# Nucleation at the triple line of a self-catalysed GaAs nanowire

## Problem

A model GaAs nanowire grows vertically under a liquid Ga droplet. Its top facet is horizontal and its sidewalls are vertical. The droplet covers the whole top facet, and its triple line (solid, liquid, vapour) is pinned at the facet's edge. The contact angle $\beta$ is measured through the liquid, from the top facet to the liquid–vapour surface.

A new layer starts as a nucleus of height $h$ with the shape of an equilateral triangle of side $a$. It has vertical edges and continues the zinc-blende stacking of the crystal. It forms in one of two places:

- **C**: inside the facet, with all three edges in the liquid;
- **T**: at the triple line, with one edge flush with a sidewall and exposed to vapour, and two edges in the liquid.

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 900 K | given |
| Contact angle $\beta$ | 110° | given |
| Solid–vapour energy $\gamma_{SV}$ of a vertical face | 1.00 J/m² | assumed |
| Solid–liquid energy $\gamma_{SL}$ of a vertical face | 0.50 J/m² | assumed |
| Liquid–vapour energy $\gamma_{LV}$ | 0.70 J/m² | assumed |
| Layer height $h$ | 0.33 nm | assumed |
| Volume $\Omega$ per GaAs pair | 0.045 nm³ | assumed |
| Net driving force $\Delta\mu$ per GaAs pair | 0.30 eV | assumed |

The interface energies are isotropic within the vertical faces, and corner energies are set to zero. $\Delta\mu$ is the free energy released per pair, after all terms proportional to the nucleus volume have been included.

**(a)** Derive the condition under which T has the lower nucleation barrier, and apply it.

**(b)** Calculate the critical side and the barrier for C and T, and the ratio of their Boltzmann factors.

**(c)** Find the range of $\beta$ that favours T. Decide what a droplet with $\beta$ = 140° does if its line is free to move down the sidewall.

## Solution

### (a) The criterion

**Top and bottom of the nucleus.** The top of the nucleus replaces an equal area of the same facet under liquid. The stacking continues, so the bottom adds no interface energy. The placements can therefore differ only through the edges and the droplet surface.

**Change of the droplet surface.** Before nucleation the droplet is in mechanical equilibrium with uniform pressure and without gravity, so the sum $\kappa$ of its principal curvatures is constant. For a small displacement $\mathbf v$ of the surface, the first variation of its area is

$$\delta A_{LV}=\kappa\,\delta V+\int \boldsymbol\nu\cdot\mathbf v\,\mathrm dl .$$

Here $\delta V$ is the volume swept outwards. The unit vector $\boldsymbol\nu$ is tangent to the liquid surface, normal to the triple line, and points out of the surface across its rim.

Let $\hat{\mathbf r}$ point horizontally out of the wire and $\hat{\mathbf z}$ upwards. From the rim, the liquid surface starts along $-\cos\beta\,\hat{\mathbf r}+\sin\beta\,\hat{\mathbf z}$. Hence

$$\boldsymbol\nu=\cos\beta\,\hat{\mathbf r}-\sin\beta\,\hat{\mathbf z}.$$

In placement T the line rises by $h$ over the length $a$, so $\mathbf v=h\hat{\mathbf z}$ there. To first order in $h$, the rim term is

$$\int \boldsymbol\nu\cdot\mathbf v\,\mathrm dl=-ah\sin\beta .$$

In placement C the rim stays in place and this term is zero. The swept volume $\delta V$ is the nucleus volume plus the change in liquid volume. It is the same for C and T at equal $a$, and its energy $\gamma_{LV}\kappa\,\delta V$ is already contained in $\Delta\mu$.

**Cost of the outer edge.** The edge at the triple line creates a solid–vapour area $ah$ and removes a liquid–vapour area $ah\sin\beta$. Its effective energy per unit edge area is

$$\gamma_T=\gamma_{SV}-\gamma_{LV}\sin\beta .$$

The corresponding edge in C costs $\gamma_{SL}$. The other two edges cost the same in both placements, so

$$\Delta G_T-\Delta G_C=ah\left(\gamma_{SV}-\gamma_{LV}\sin\beta-\gamma_{SL}\right).$$

If the bracket is negative, the energy curve for T lies below that for C at every $a>0$, and so does its maximum. Triple-line nucleation is therefore favoured when

$$\boxed{\gamma_{SV}-\gamma_{LV}\sin\beta<\gamma_{SL}}$$

**Numbers.** With $\sin\beta$ = 0.940,

$\gamma_T$ = 1.00 J/m² − (0.70 J/m²)(0.940) = 0.342 J/m².

This is less than $\gamma_{SL}$ = 0.50 J/m², so placement T is favoured.

### (b) Critical nuclei and barriers

The triangle has area $\sqrt3\,a^2/4$ and perimeter $3a$. Let $\Gamma$ be the mean edge energy:

$$\Gamma_C=\gamma_{SL},\qquad \Gamma_T=\frac{2\gamma_{SL}+\gamma_T}{3}.$$

For either placement,

$$\Delta G(a)=-\frac{\sqrt3}{4}a^2h\,\frac{\Delta\mu}{\Omega}+3ah\Gamma .$$

Setting the derivative to zero gives

$$\frac{\sqrt3}{2}a^*\frac{\Delta\mu}{\Omega}=3\Gamma
\quad\Rightarrow\quad
a^*=\frac{2\sqrt3\,\Gamma\,\Omega}{\Delta\mu}.$$

The second derivative is negative, so for $\Gamma>0$ this is a maximum. Substitution gives the barrier

$$\Delta G^*=\frac{3\sqrt3\,h\,\Gamma^2\,\Omega}{\Delta\mu}.$$

The driving force per volume is

$\Delta\mu/\Omega$ = (0.30 eV)/(0.045 nm³) = 1.07 × 10⁹ J/m³.

The mean edge energy for T is

$\Gamma_T$ = [2(0.50 J/m²) + 0.342 J/m²]/3 = 0.447 J/m².

| Placement | $\Gamma$ (J/m²) | $a^*$ (nm) | $\Delta G^*$ (eV) |
|---|---|---|---|
| C, inside the liquid | 0.500 | 1.62 | 2.50 |
| T, at the triple line | 0.447 | 1.45 | 2.01 |

The barrier at the triple line is lower by 0.499 eV. At 900 K, $k_BT$ = 0.0776 eV, and the ratio of the Boltzmann factors for one site of each kind is

$$\frac{e^{-\Delta G_T^*/k_BT}}{e^{-\Delta G_C^*/k_BT}}
=\exp\!\left(\frac{\Delta G_C^*-\Delta G_T^*}{k_BT}\right),$$

which equals 625. The ratio of total nucleation rates would also contain the numbers of sites and the kinetic prefactors.

### (c) Range of contact angles

The criterion can be written as

$$\sin\beta>\frac{\gamma_{SV}-\gamma_{SL}}{\gamma_{LV}} .$$

The right-hand side is (1.00 − 0.50)/(0.70) = 0.714, with the common unit J/m² cancelled. It lies between 0 and 1, so there are two limiting angles:

$$\beta_1=\arcsin\frac{\gamma_{SV}-\gamma_{SL}}{\gamma_{LV}},\qquad \beta_2=180^\circ-\beta_1 .$$

Triple-line nucleation is favoured for **45.6° < β < 134.4°**, provided that the line is pinned.

Between $\beta_1$ and $\beta_2$ the barrier for T lies below the constant barrier for C, and it is lowest where the liquid surface starts vertically from the rim. The curves show both barriers against the contact angle for a pinned line, with $\Delta\mu$ held at 0.30 eV and the interface energies, $h$ and $\Omega$ at their values in the problem.

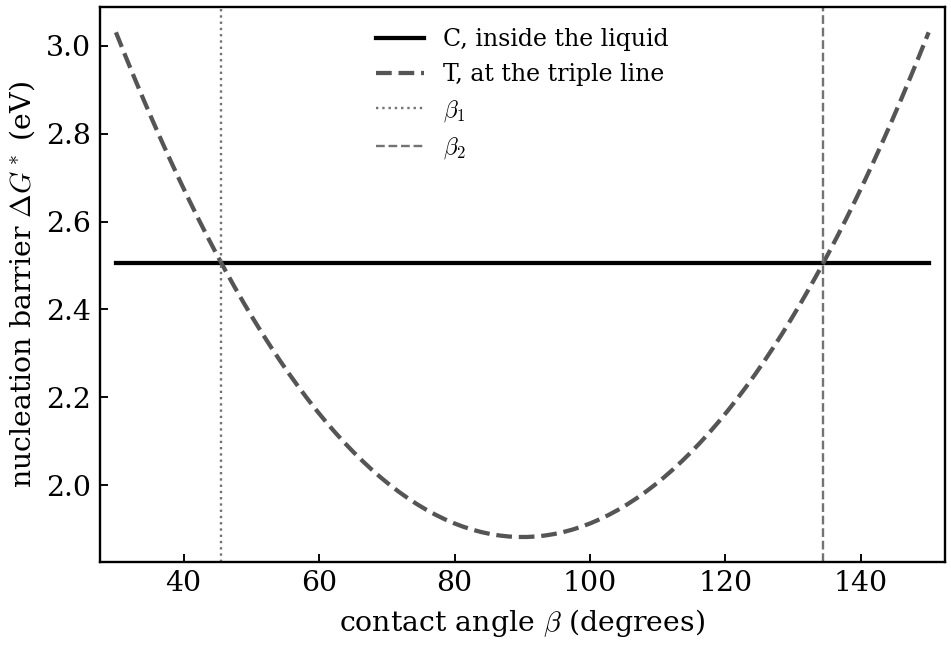

At $\beta$ = 140°, the outer edge costs 0.550 J/m², which exceeds $\gamma_{SL}$. With the line held in place, C would have the lower barrier.

This contact angle is obtuse, so the liquid surface leans outwards from the facet's edge, and the line can move onto the sidewall without the surface cutting into the solid. Now release the line and let it descend by a small distance $\delta$ along the sidewall at fixed liquid volume. The solid is unchanged, so $\delta V=0$. With $\mathbf v=-\delta\hat{\mathbf z}$, the rim term is $+\delta\sin\beta$ per unit length. Liquid replaces vapour on the strip of sidewall, and the energy change per unit strip area is

$$\gamma_{SL}-\gamma_{SV}+\gamma_{LV}\sin\beta=\gamma_{SL}-\gamma_T .$$

At 140° this equals −0.0500 J/m². It is negative, so the droplet lowers its energy by starting to wet the sidewall.

For obtuse $\beta$ the two results share one condition. With equal energies for nucleus edges and sidewalls, $\gamma_T<\gamma_{SL}$ then favours nucleation at the triple line and also opposes the descent of that line. When $\beta$ is obtuse and $\gamma_T>\gamma_{SL}$, nucleation inside the liquid has the lower barrier for a pinned line, but a free line moves down the sidewall.

**Answers for the model wire:** (a) $\gamma_T$ = 0.342 J/m², so T is favoured. (b) The barriers are 2.50 eV for C and 2.01 eV for T, with a Boltzmann ratio of 625. (c) The range is 45.6° to 134.4°; at 140° a free line descends.